# Two energy formulas near a non-symmetric eigenvector

Take two Hubbard sites with hopping $t_0=1$, repulsion $U=3$ and two electrons in a singlet that is even under exchange of the sites. Only two basis states qualify: one electron on each site, and the equal, same-sign superposition of the two doubly occupied configurations. Moving a factor $e^{gD}$ from the wave function into the Hamiltonian $H$, where $D$ counts doubly occupied sites, gives the non-symmetric $2\times2$ matrix $A=e^{-gD}He^{gD}$. Its ground state has energy $\lambda$, a unit right eigenvector $R$ and a left eigenvector $L$, scaled so that $L^TR=1$. We displace $R$ by $xn$, with $n$ the unit vector along $(A^T-\lambda)R$, and ask how wrong the energy becomes.

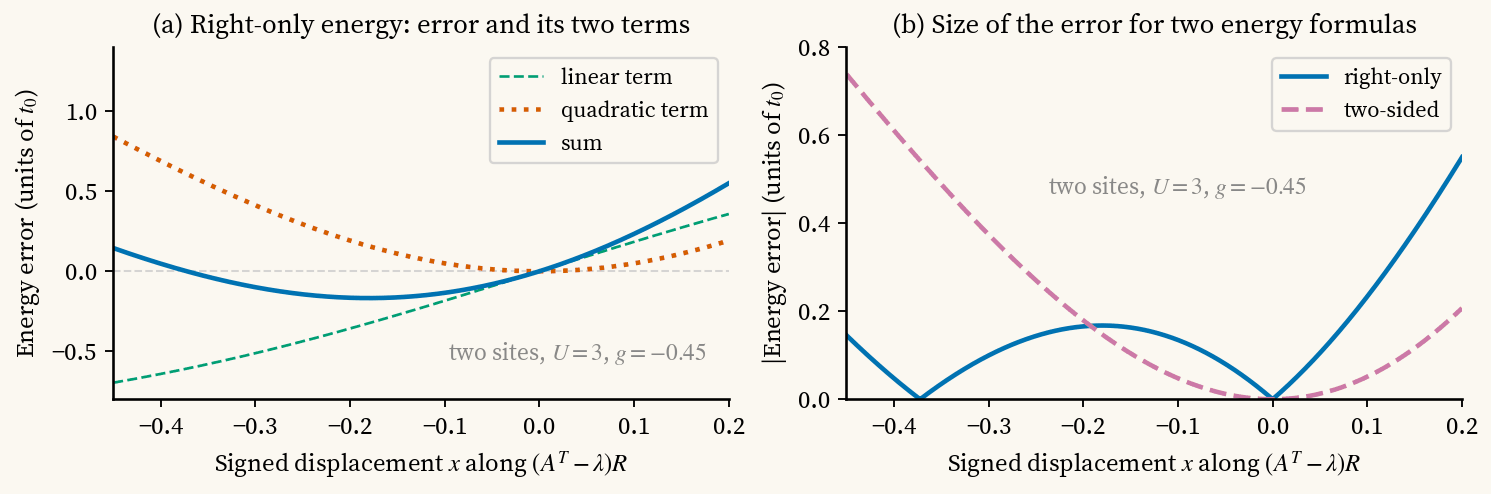

**Right-only.** Put $v=R+xn$ into $v^TAv/v^Tv$. Since $(A-\lambda)R=0$ and $n\perp R$, the error is

$$\frac{kx+qx^2}{1+x^2},\qquad k=R^T(A-\lambda)n,\quad q=n^T(A-\lambda)n.$$

These are the dashed and dotted curves in (a). A symmetric $A$ would have $k=0$. Here the terms add on the right and oppose each other on the left, cancelling at $x=-k/q$.

**What the second zero means.** At $v=L$ the quotient is also exact, because $L^T(A-\lambda)=0$. In this two-dimensional space, $L$ lies on the line $R+xn$, so the left-hand blue zero in (b) marks the place where the trial vector has become $L$.

Its position also reveals the gap between the two even singlets. The trace of $A-\lambda$ is $q$, so $q$ is that gap. The dashed line in (a) reaches about 0.18 at $x=0.1$, giving $k\approx1.8$. Divide this by the distance between the blue zeros: the result is close to the exact gap, $\sqrt{U^2+16}=5$.

**Two-sided.** Displace $L$ by $xn$ too. Both linear terms vanish, leaving

$$\frac{qx^2}{(L+xn)^T(R+xn)}.$$

**Which is better?** Near $x=0$, the pink curve's flat bottom beats the blue corner, and it stays lower throughout the positive side drawn. Left of the crossing in (b), right-only wins: its linear term offsets the quadratic cost. But its best energy there belongs to $L$, not to the right eigenvector being sought.